# Koopmans' theorem for high-spin open shells

The restricted open-shell Hartree–Fock (ROHF) equations determine the closed, open and virtual orbital spaces, but leave the orbitals and orbital energies within each space undetermined. We fix them by requiring that each orbital energy be minus a frozen-orbital ionisation energy or electron affinity belonging to an ion of definite spin.

## Premises and conventions

**1. Hamiltonian.** The nuclei are fixed, and the Hamiltonian is nonrelativistic and spin-free. In atomic units and a finite basis of real orthonormal orbitals $\phi_p$,

$$
H=\sum_{pq\sigma}h_{pq}\,a^\dagger_{p\sigma}a_{q\sigma}+\frac12\sum_{pqrs}\sum_{\sigma\tau}(pq|rs)\,a^\dagger_{p\sigma}a^\dagger_{r\tau}a_{s\tau}a_{q\sigma}. \tag{1}
$$

Here $\sigma,\tau\in\{\alpha,\beta\}$, $h$ contains the kinetic energy and nuclear attraction, and $(pq|rs)$ is the Coulomb integral between the densities $\phi_p\phi_q$ and $\phi_r\phi_s$. The constant nuclear repulsion is dropped.

**2. Reference state.** The state $\Phi$ is one determinant with the same spatial orbitals for both spins. The closed shell c (indices $i,j,k$) is doubly occupied. The open shell o (indices $t,u$) has $2S\ge1$ orbitals, each holding one $\alpha$ electron. The virtual shell v (index $e$) is empty. The occupation numbers are $n_{p\sigma}=0$ or $1$, and the energy $E_0=\langle\Phi|H|\Phi\rangle$ is stationary under orbital rotations.

**3. Frozen orbitals.** An ion is described by configuration interaction (CI) among the determinants obtained from $\Phi$ by removing, or by adding, one electron of a given spin in a given shell. The three orbital spaces remain those of $\Phi$.

For cation and anion energies $E_+$ and $E_-$ we define $\mathrm{IP}=E_+-E_0$ and $\mathrm{EA}=E_0-E_-$.

## The freedom left by the ROHF equations

The Slater–Condon rules give

$$
E_0=\sum_{p\sigma}n_{p\sigma}h_{pp}+\frac12\sum_{p\sigma,\,r\tau}n_{p\sigma}n_{r\tau}\big[(pp|rr)-\delta_{\sigma\tau}(pr|rp)\big]. \tag{2}
$$

Define the two Fock matrices

$$
F^\sigma_{pq}=h_{pq}+\sum_{r\tau}n_{r\tau}(pq|rr)-\sum_r n_{r\sigma}(pr|rq). \tag{3}
$$

They differ by the exchange with the open shell:

$$
F^\alpha=F^\beta-K,\qquad K_{pq}=\sum_t(pt|tq). \tag{4}
$$

Consider the infinitesimal rotation $\phi_p\to\phi_p+\theta\phi_q$, $\phi_q\to\phi_q-\theta\phi_p$. The change of $\phi_p$ alters (2) by $2\theta\sum_\sigma n_{p\sigma}F^\sigma_{pq}$; the factor $\frac12$ cancels because the orbital occurs in either position of the double sum. Adding the corresponding change from $\phi_q$ gives

$$
\delta E_0=2\theta\sum_\sigma(n_{p\sigma}-n_{q\sigma})F^\sigma_{pq}.
$$

For orbitals in different shells, stationarity therefore requires

$$
F^\beta_{\mathrm{co}}=0,\qquad F^\alpha_{\mathrm{ov}}=0,\qquad F^\alpha_{\mathrm{cv}}+F^\beta_{\mathrm{cv}}=0, \tag{5}
$$

where upright subscripts label blocks. For two orbitals of the same shell the occupations are equal and no condition arises. An orthogonal transformation within a shell multiplies $\Phi$ by $\pm1$ and leaves the sums over occupied orbitals in (3) unchanged.

We collect (5) in one symmetric matrix $F^{\mathrm{eff}}$. Its off-diagonal blocks are the three left-hand sides of (5), and its diagonal blocks are

$$
F^{\mathrm{eff}}_{xx}=A_xF^\alpha_{xx}+B_xF^\beta_{xx},\qquad x=\mathrm{c,o,v}. \tag{6}
$$

When (5) holds, $F^{\mathrm{eff}}$ is block diagonal for any constants $A_x,B_x$. Its eigenvectors, taken shell by shell, give the same $\Phi$ and $E_0$ for every choice, while its eigenvalues depend on the choice.

## Spin of the ion determinants

With $S_+=\sum_p a^\dagger_{p\alpha}a_{p\beta}$, the total spin obeys $\hat S^2=S_-S_++S_z(S_z+1)$. A state of projection $M$ annihilated by $S_+$ thus has spin $M$. Every orbital occupied by a $\beta$ electron in $\Phi$ also holds an $\alpha$ electron, so $S_+\Phi=0$ and $\Phi$ has spin $S$.

The anticommutation rules give

$$
[S_+,a_{p\beta}]=0,\quad [S_+,a_{p\alpha}]=-a_{p\beta},\quad [S_+,a^\dagger_{p\alpha}]=0,\quad [S_+,a^\dagger_{p\beta}]=a^\dagger_{p\alpha}.
$$

Applying these to $\Phi$, and using $a_{t\beta}\Phi=0$, we find

$$
S_+a_{i\beta}\Phi=0,\qquad S_+a_{t\alpha}\Phi=-a_{t\beta}\Phi=0,\qquad S_+a^\dagger_{e\alpha}\Phi=0. \tag{7}
$$

The three families $a_{i\beta}\Phi$, $a_{t\alpha}\Phi$ and $a^\dagger_{e\alpha}\Phi$ therefore have spins $S+\frac12$, $S-\frac12$ and $S+\frac12$, equal to their projections. The same holds for any linear combination within a family.

In contrast, $a_{i\alpha}\Phi$ has $M=S-\frac12$ and is raised to $-a_{i\beta}\Phi$, a state of unit norm and spin $S+\frac12$. Raising a normalised state of spin $S+\frac12$ from this projection gives the squared norm

$$
(S+\tfrac12)(S+\tfrac32)-(S-\tfrac12)(S+\tfrac12)=2S+1.
$$

Hence $a_{i\alpha}\Phi$ is a spin mixture, with weight $1/(2S+1)$ of spin $S+\frac12$ and the remainder of spin $S-\frac12$. The same argument applies to $a^\dagger_{e\beta}\Phi$. Under premise 3, definite spin thus selects $\beta$ removal from the closed shell and $\alpha$ addition to the virtual shell.

## The CI matrices

All three matrices follow from one operator identity. Commuting a creation operator through (1), the two terms from the two-electron part are equal because $(pq|rs)=(rs|pq)$, so

$$
[H,a^\dagger_{q\sigma}]=\sum_{p'}h_{p'q}\,a^\dagger_{p'\sigma}+\sum_{p'rs\tau}(p'q|rs)\,a^\dagger_{p'\sigma}a^\dagger_{r\tau}a_{s\tau}.
$$

In the anticommutator with $a_{p\sigma}$, this operator contracts with either of the two creation operators of the last term, with opposite signs:

$$
\{a_{p\sigma},[H,a^\dagger_{q\sigma}]\}=h_{pq}+\sum_{rs\tau}(pq|rs)\,a^\dagger_{r\tau}a_{s\tau}-\sum_{rs}(ps|rq)\,a^\dagger_{r\sigma}a_{s\sigma}.
$$

In the state $\Phi$ we have $\langle a^\dagger_{r\tau}a_{s\tau}\rangle=n_{r\tau}\delta_{rs}$, so the expectation value of the right side is (3). Writing out the left side, with the common spin label suppressed,

$$
F^\sigma_{pq}=\langle a_pHa^\dagger_q\rangle-\langle a_pa^\dagger_qH\rangle+\langle Ha^\dagger_qa_p\rangle-\langle a^\dagger_qHa_p\rangle. \tag{8}
$$

**Both spin orbitals occupied.** Then $a^\dagger_q\Phi=0$ and $\langle\Phi|a_p=0$, which removes the first two terms. Since $a^\dagger_qa_p\Phi=\delta_{pq}\Phi$, the determinants $a_p\Phi$ are orthonormal and the third term is $E_0\delta_{pq}$. Using the symmetry of $F^\sigma$,

$$
\langle a_{p\sigma}\Phi|H|a_{q\sigma}\Phi\rangle=E_0\delta_{pq}-F^\sigma_{pq}. \tag{9}
$$

**Both spin orbitals empty.** Then $a_p\Phi=0$ and $\langle\Phi|a^\dagger_q=0$, which removes the last two terms. Since $\langle\Phi|a_pa^\dagger_q=\delta_{pq}\langle\Phi|$, the determinants $a^\dagger_p\Phi$ are orthonormal and

$$
\langle a^\dagger_{p\sigma}\Phi|H|a^\dagger_{q\sigma}\Phi\rangle=E_0\delta_{pq}+F^\sigma_{pq}. \tag{10}
$$

The CI matrices of the three families in (7) are consequently $E_0\mathbf 1-F^\beta_{\mathrm{cc}}$, $E_0\mathbf 1-F^\alpha_{\mathrm{oo}}$ and $E_0\mathbf 1+F^\alpha_{\mathrm{vv}}$.

## The theorem and the canonical set

Each CI matrix has the eigenvectors of its Fock block. An eigenvalue $\varepsilon$ of the block gives $E_+=E_0-\varepsilon$ for removal and $E_-=E_0+\varepsilon$ for addition. With the definitions of IP and EA we obtain **Koopmans' theorem for high-spin open shells**, valid under premises 1–3:

| Shell | Process | Ion spin | Energy | $(A_x,B_x)$ |
|---|---|---|---|---|
| closed | $\beta$ removed | $S+\frac12$ | $\mathrm{IP}=-\operatorname{eig}F^\beta_{\mathrm{cc}}$ | $(0,1)$ |
| open | $\alpha$ removed | $S-\frac12$ | $\mathrm{IP}=-\operatorname{eig}F^\alpha_{\mathrm{oo}}$ | $(1,0)$ |
| virtual | $\alpha$ added | $S+\frac12$ | $\mathrm{EA}=-\operatorname{eig}F^\alpha_{\mathrm{vv}}$ | $(1,0)$ |

If $U_{pn}$ is the $n$th eigenvector of a block, the canonical orbital $\phi'_n=\sum_pU_{pn}\phi_p$ has the annihilation operator $a'_{n\sigma}=\sum_pU_{pn}a_{p\sigma}$. Each CI eigenstate is therefore a single determinant, with one electron removed from or added to one canonical orbital. The three transformations act on different shells and can be made together without changing $\Phi$. By the Rayleigh–Ritz principle, a canonical orbital makes the energy of the ion determinant stationary under rotations within its shell.

The coefficients in the last column turn (6) into the required blocks. To prove that they are unique, suppose that constants $A_x,B_x$ reproduce the tabulated energies for every Hamiltonian (1). By (4),

$$
F^{\mathrm{eff}}_{xx}=(A_x+B_x)F^\beta_{xx}-A_xK_{xx}.
$$

Adding a constant to $h$ leaves the orbitals and $K$ unchanged. It shifts the required eigenvalues by that constant and those of $F^{\mathrm{eff}}_{xx}$ by $A_x+B_x$ times as much, so $A_x+B_x=1$. Equality of traces then demands

$$
A_{\mathrm c}\operatorname{tr}K_{\mathrm{cc}}=0,\qquad (A_{\mathrm o}-1)\operatorname{tr}K_{\mathrm{oo}}=0,\qquad (A_{\mathrm v}-1)\operatorname{tr}K_{\mathrm{vv}}=0.
$$

Each trace is a sum of integrals $(pt|tp)$, the Coulomb self-interactions of the densities $\phi_p\phi_t$, and is positive unless all those densities vanish. Thus $A_{\mathrm c}=0$ and $A_{\mathrm o}=A_{\mathrm v}=1$.

This uniqueness refers to the three chosen processes. The family $a^\dagger_{t\beta}\Phi$ also has definite spin, $S-\frac12$, because $S_+a^\dagger_{t\beta}\Phi=a^\dagger_{t\alpha}\Phi=0$. By (10) its electron affinities are $-\operatorname{eig}F^\beta_{\mathrm{oo}}$, which would require $(0,1)$ in the open shell.

## Illustration: N $^4S$ to N$^+$ $^3P$ and $^5S$

Take the configuration $1s^22s^22p^3$ with $S=\frac32$ and nuclear charge $Z$ = 7. We model it in a minimal Slater basis with the assumed exponents $\zeta_1$ = 6.7 and $\zeta_2$ = 1.9, in inverse bohr; the numbers below belong to this model. Each orbital is $P(r)/r$ times a real spherical harmonic. From the normalised functions

$$
\chi_1=2\zeta_1^{3/2}\,r\,e^{-\zeta_1r},\qquad \chi_2=\sqrt{4\zeta_2^5/3}\;r^2e^{-\zeta_2r},
$$

with overlap $\Delta=\int_0^\infty\chi_1\chi_2\,dr$ = 0.2186, we form two orthonormal $s$ functions and one $p$ function:

$$
P_1=\chi_1,\qquad P_2=\frac{\chi_2-\Delta\chi_1}{\sqrt{1-\Delta^2}},\qquad P_{\mathrm p}=\chi_2 .
$$

The $s$ orbitals span the closed shell, the three $p$ orbitals span the open shell, and the virtual shell is empty. The $p$ subshell is full for spin $\alpha$, so $\Phi$ has orbital angular momentum $L=0$ and both Fock operators are rotationally invariant. They do not couple $s$ with $p$, so (5) holds and $\Phi$ is an ROHF solution in this basis.

The radial integrals, for orbital angular momentum $l$ and multipole order $\lambda$, are

$$
h_{\mu\nu}=\int_0^\infty\Big[\tfrac12P_\mu'P_\nu'+\Big(\frac{l(l+1)}{2r^2}-\frac Zr\Big)P_\mu P_\nu\Big]dr,
$$

$$
R^\lambda(\mu\nu|\mu'\nu')=\int_0^\infty\!\!\int_0^\infty P_\mu(r)P_\nu(r)\,\frac{r_<^\lambda}{r_>^{\lambda+1}}\,P_{\mu'}(r')P_{\nu'}(r')\,dr\,dr',
$$

where $r_<$ and $r_>$ are the smaller and larger of $r,r'$. Write $R^\lambda_{\mathrm p}=R^\lambda(\mathrm{pp}|\mathrm{pp})$. The multipole expansion of the Coulomb interaction gives $(it|tj)=\frac13R^1(i\mathrm p|\mathrm pj)$ and, for $t\ne u$, $(tt|uu)=R^0_{\mathrm p}-\frac2{25}R^2_{\mathrm p}$ and $(tu|ut)=\frac3{25}R^2_{\mathrm p}$. Equations (3) and (4) become

$$
F^\beta_{ij}=h_{ij}+\sum_{k=1}^2\big[2R^0(ij|kk)-R^0(ik|kj)\big]+3R^0(ij|\mathrm{pp}),\qquad K_{ij}=R^1(i\mathrm p|\mathrm pj),
$$

$$
F^\alpha_{tu}=\delta_{tu}\Big\{h_{\mathrm{pp}}+\sum_{k=1}^2\big[2R^0(\mathrm{pp}|kk)-\tfrac13R^1(k\mathrm p|\mathrm pk)\big]+2R^0_{\mathrm p}-\tfrac25R^2_{\mathrm p}\Big\}.
$$

The closed-shell elements, in hartree, are:

| $ij$ | 11 | 12 | 22 |
|---|---|---|---|
| $F^\beta_{ij}$ | -15.5953 | -0.1460 | -0.6853 |
| $K_{ij}$ | 0.0599 | 0.0814 | 0.4412 |

Removing an $\alpha$ electron from the open shell leaves spin 1 and $L=1$, a $^3P$ term. Removing a $\beta$ electron from an $s$ orbital leaves spin 2 and $L=0$, a $^5S$ term. The eigenvalues of the two blocks give:

| State of N$^+$ | Block | $\varepsilon$ (hartree) | IP (eV) |
|---|---|---|---|
| $1s^22s^22p^2\ {}^3P$ | $F^\alpha_{\mathrm{oo}}$ | -0.5154 | 14.03 |
| $1s^22s\,2p^3\ {}^5S$ | $F^\beta_{\mathrm{cc}}$ | -0.6838 | 18.61 |
| $1s\,2s^22p^3\ {}^5S$ | $F^\beta_{\mathrm{cc}}$ | -15.5967 | 424.4 |

The same energies follow from (2) evaluated with the occupations of each state. It gives -54.2668 hartree for the atom and -53.7513 hartree for the $^3P$ ion. Minimising it over the choice of the $s$ orbital that loses its $\beta$ electron gives -53.5829 hartree for the lower $^5S$ ion. The differences from the atom reproduce the first two rows, with $^5S$ lying 4.58 eV above $^3P$.

With $(A_{\mathrm c},B_{\mathrm c})=(\frac12,\frac12)$ in place of $(0,1)$, the determinant $\Phi$ and its energy are unchanged, but the closed block becomes $F^\beta_{\mathrm{cc}}-\frac12K_{\mathrm{cc}}$. Minus its upper eigenvalue is 24.59 eV, which exceeds the frozen-orbital ionisation energy to the lower $^5S$ state by 5.98 eV.

Minus the upper eigenvalue of the closed block $F^\beta_{\mathrm{cc}}-A_{\mathrm c}K_{\mathrm{cc}}$ is compared below with the frozen-orbital ionisation energy to the lower $^5S$ state, 18.61 eV, as $A_{\mathrm c}=1-B_{\mathrm c}$ varies at fixed $Z$ = 7, $\zeta_1$ = 6.7 and $\zeta_2$ = 1.9. Although $\Phi$ and $E_0$ are the same throughout, the curve rises almost linearly and passes through 24.59 eV at $A_{\mathrm c}=\frac12$. It meets the ionisation energy only at the canonical choice $A_{\mathrm c}=0$.

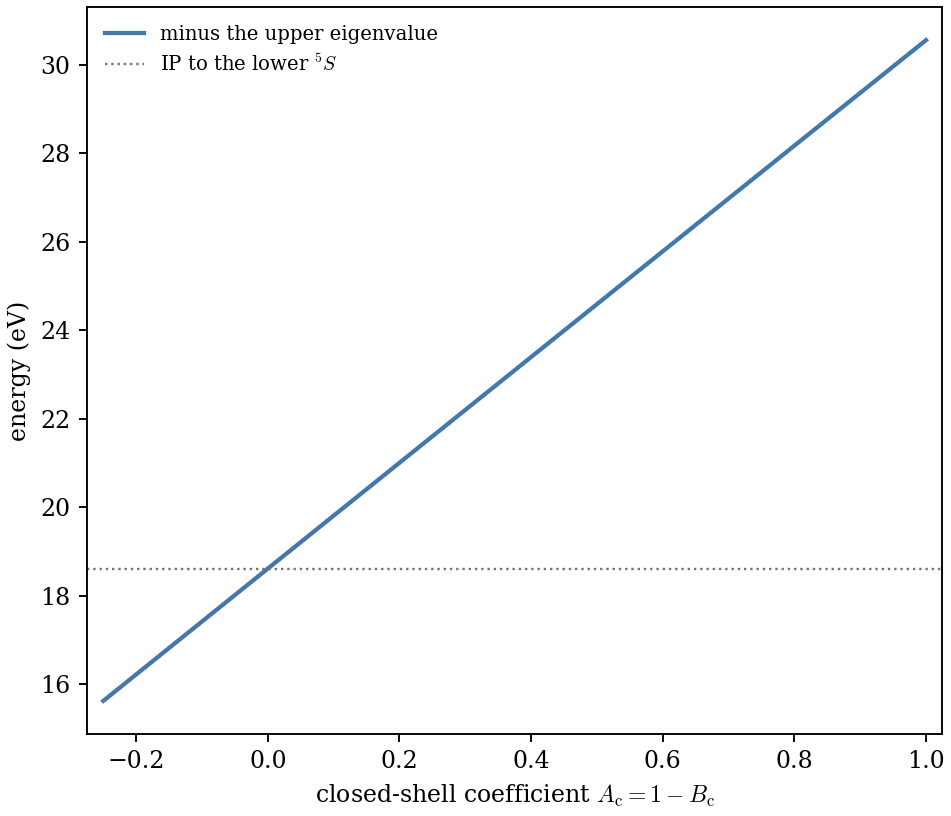

